# From exponential to Gaussian: how a dopant delta layer spreads

A thin dopant layer broadens as its atoms leave their lattice sites, migrate, and settle again. The derivation below gives the full profile at every time. Cover the text after each **Predict** prompt and commit to an answer before reading on.

## 1. Premises and conventions

Diffusion is one-dimensional along $x$ in an infinite, uniform crystal at fixed temperature.

- A substitutional atom is immobile. It becomes a mobile dopant–defect complex at the constant rate $g$.
- A mobile atom diffuses with constant diffusivity $D_m$ and returns to a substitutional site at the constant rate $r$.
- At $t=0$ all atoms are substitutional and lie at $x=0$.
- The mobile population is negligible, in the sense $g/r\to0$ with $g$, $t$ and $L=\sqrt{D_m/r}$ held fixed.

Let $s(x,t)$ and $m(x,t)$ be the probability densities for finding an atom at $x$ in the substitutional and the mobile state. They are non-negative, and together they integrate to 1. The premises give

$$\partial_t s=-gs+rm,\qquad \partial_t m=D_m\,\partial_x^2m+gs-rm .$$

The Fourier convention is $\hat f(k)=\int_{-\infty}^{\infty}f(x)\,e^{-ikx}\,dx$. Write $S=\hat s$, $M=\hat m$ and $a=1+k^2L^2$. Since $D_mk^2=rk^2L^2$,

$$S'=-gS+rM,\qquad M'=gS-raM,\qquad S(k,0)=1,\quad M(k,0)=0,$$

where the prime is a time derivative.

## 2. Eliminating the mobile atoms

**Predict.** As $r$ grows, $M$ shrinks. Does the return flux $rM$ shrink as well?

Solve the second equation with its integrating factor:

$$M(t)=g\int_0^t e^{-ra(t-\tau)}S(\tau)\,d\tau .$$

Because $s\ge0$ and its integral is at most 1, $|S|\le1$. Hence $|M|\le g/(ra)\le g/r$, so the mobile fraction $M(k=0,t)$ vanishes in the limit. The first equation then gives $|S'|\le g+g/a\le2g$.

Integration by parts in the formula for $M$ yields

$$rM=\frac ga\left[S(t)-e^{-rat}-\int_0^t e^{-ra(t-\tau)}S'(\tau)\,d\tau\right].$$

The flux therefore survives, with leading term $gS/a$. Insert it into the equation for $S$:

$$S'=-\Gamma S+\varepsilon,\qquad \Gamma=g-\frac ga=\frac{g\,k^2L^2}{1+k^2L^2}.$$

Since $a\ge1$, the remainder obeys $|\varepsilon|\le g\,e^{-rt}+2g^2/r$. Solving for $S$ and using $\Gamma\ge0$,

$$\left|S-e^{-\Gamma t}\right|\le\int_0^t|\varepsilon|\,d\tau\le\frac gr\,(1+2gt)\to0 .$$

With $\theta=gt$, the transform of the limiting profile $p(x,t)$ is

$$\boxed{\hat p(k,t)=\exp\left(-\theta\,\frac{k^2L^2}{1+k^2L^2}\right)}$$

## 3. Reading the formula as a count of migrations

**Predict.** The exponent tends to $-\theta$ as $k\to\infty$. What feature in real space keeps a transform from decaying to zero?

Use $k^2L^2/(1+k^2L^2)=1-1/(1+k^2L^2)$ and expand the exponential:

$$\hat p=e^{-\theta}\sum_{n=0}^{\infty}\frac{\theta^n}{n!}\,\frac1{(1+k^2L^2)^n}.$$

The term $n=0$ is constant in $k$, so it is a delta function of weight $e^{-\theta}$ at the origin. This weight is the unmoved fraction: atoms that have never left their first site are lost at rate $g$, so their fraction $u$ obeys $u'=-gu$ with $u(0)=1$, which gives $u=e^{-gt}$.

For the other terms, consider one mobile spell. Its duration $\tau$ has density $re^{-r\tau}$, and diffusion for that time multiplies the transform by $e^{-D_mk^2\tau}$. The displacement in one spell therefore has the transform

$$\int_0^\infty re^{-r\tau}e^{-D_mk^2\tau}\,d\tau=\frac1{1+k^2L^2}.$$

The corresponding density is

$$f_1(x)=\frac1{2L}\,e^{-|x|/L},$$

as direct transformation confirms: with $v=x/L$, $\int_0^\infty e^{-v}\cos(kLv)\,dv=1/(1+k^2L^2)$.

Independent displacements multiply their transforms. The $n$th term thus describes atoms that have completed $n$ spells, and the number of spells is Poisson distributed with mean $\theta$.

## 4. The profile in real space

**Predict.** Can the whole series be summed into one integral?

For $n\ge1$, the gamma integral gives

$$\frac1{(1+k^2L^2)^n}=\frac2{(n-1)!}\int_0^\infty w^{2n-1}e^{-w^2}e^{-w^2k^2L^2}\,dw .$$

The factor $e^{-w^2k^2L^2}$ is the transform of the Gaussian $e^{-x^2/(4L^2w^2)}/(2\sqrt\pi\,Lw)$. All terms are non-negative in real space, so sum and integral may be exchanged. The modified Bessel function has the series $I_1(z)=\sum_{j\ge0}(z/2)^{2j+1}/[j!\,(j+1)!]$, and with $j=n-1$

$$\sum_{n=1}^\infty\frac{\theta^n w^{2n-1}}{n!\,(n-1)!}=\sqrt\theta\;I_1(2\sqrt\theta\,w).$$

Therefore

$$\boxed{p(x,t)=e^{-\theta}\delta(x)+\frac{e^{-\theta}}{L}\sqrt{\frac\theta\pi}\int_0^\infty\frac{I_1(2\sqrt\theta\,w)}{w}\,e^{-w^2-x^2/(4L^2w^2)}\,dw}$$

This holds for every $\theta>0$ under the stated premises.

## 5. The two ends of the crossover

**Predict.** Which shape belongs to small $\theta$, and which to large $\theta$?

**Short times.** Among atoms that have moved, the share with one completed spell is

$$q_1=\frac{\theta e^{-\theta}}{1-e^{-\theta}}\to1\qquad(\theta\to0).$$

The share with two or more spells tends to zero. The normalized profile of the moved atoms thus tends to the exponential $f_1$.

**Long times.** Measure distance in the scaled variable $z=x/(L\sqrt{2\theta})$, with conjugate wavenumber $\kappa=kL\sqrt{2\theta}$. Then

$$\hat p=\exp\left(-\frac{\kappa^2/2}{1+\kappa^2/(2\theta)}\right)\to e^{-\kappa^2/2}\qquad(\theta\to\infty)$$

at each fixed $\kappa$. By Lévy's continuity theorem, the distribution of $z$ converges to a Gaussian of unit variance.

How does the exponential profile turn into the Gaussian? The density of $z$ is plotted on a logarithmic scale for three fixed values of $\theta$, without the delta function at the origin; only one half is shown, since the profile is symmetric. At the smallest $\theta$ the curve is nearly straight, as for an exponential, and at the largest it bends down close to the Gaussian limit, with an excess remaining in the far tail.

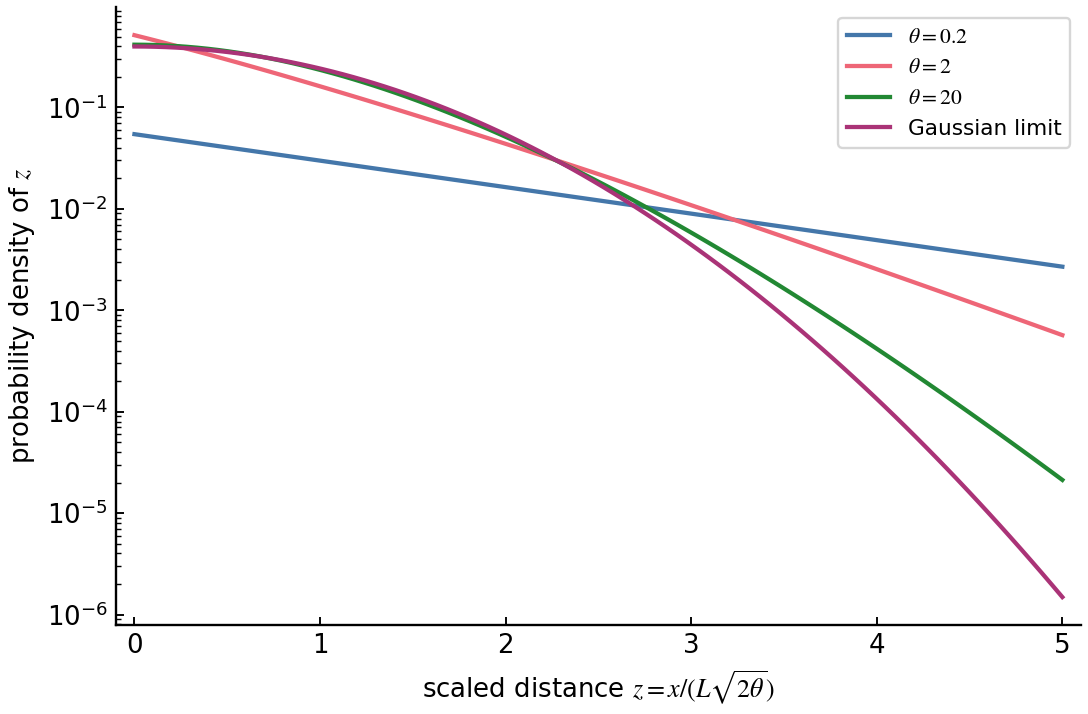

## 6. Variance and kurtosis

**Predict.** The shape changes from exponential to Gaussian. Does the growth law of the variance change too?

For a symmetric density, the cumulants $\kappa_2$ and $\kappa_4$ are defined by $\ln\hat p=-\kappa_2k^2/2+\kappa_4k^4/24-\dots$. Near $k=0$,

$$\ln\hat p=-\theta k^2L^2+\theta k^4L^4-\dots$$

Comparison of coefficients gives $\kappa_2=2\theta L^2$ and $\kappa_4=24\,\theta L^4$. Hence

$$\boxed{\langle x^2\rangle=2gtL^2,\qquad \frac{\kappa_4}{\kappa_2^2}=\frac{6}{gt}}$$

The variance is linear in time throughout the crossover, with effective diffusivity $D=gL^2$. It carries no sign of the changing shape. The excess kurtosis $\kappa_4/\kappa_2^2$ does: it falls as $1/t$ towards the Gaussian value zero.

## 7. Illustration: a boron delta layer

Take a model boron delta layer in silicon, annealed at 650 °C until $gt=$ 0.2. The migration length is an assumed parameter, $L=$ 10 nm, so the lengths and tail fractions below belong to the model.

**Predict.** How many atoms lie more than 30 nm from the original plane, compared with a Gaussian of the same variance?

Integrating each Gaussian in Section 4 over $|x|>X$ gives $\operatorname{erfc}[X/(2Lw)]$, where $\operatorname{erfc}$ is the complementary error function. The fraction beyond $X$ on both sides together is

$$Q(X)=2\sqrt\theta\,e^{-\theta}\int_0^\infty I_1(2\sqrt\theta\,w)\,e^{-w^2}\operatorname{erfc}\left(\frac{X}{2Lw}\right)dw .$$

A Gaussian of variance $2\theta L^2$ has instead $Q_G(X)=\operatorname{erfc}[X/(2L\sqrt\theta)]$.

| Quantity | Value |
|---|---|
| Unmoved fraction $e^{-\theta}$ | 0.819 |
| One-spell share of the moved atoms $q_1$ | 0.903 |
| Root-mean-square displacement $L\sqrt{2\theta}$ | 6.32 nm |
| Excess kurtosis $6/\theta$ | 30 |
| Fraction beyond 30 nm, $Q$ | 0.0104 |
| Same fraction for the Gaussian, $Q_G$ | 2.10 × 10⁻⁶ |

The two profiles have the same variance, yet the model places 5000 times as many atoms beyond 30 nm as the Gaussian does. At this stage of the anneal the layer consists of an unmoved spike and a moved part in which one-spell atoms, with their exponential distribution, form the majority.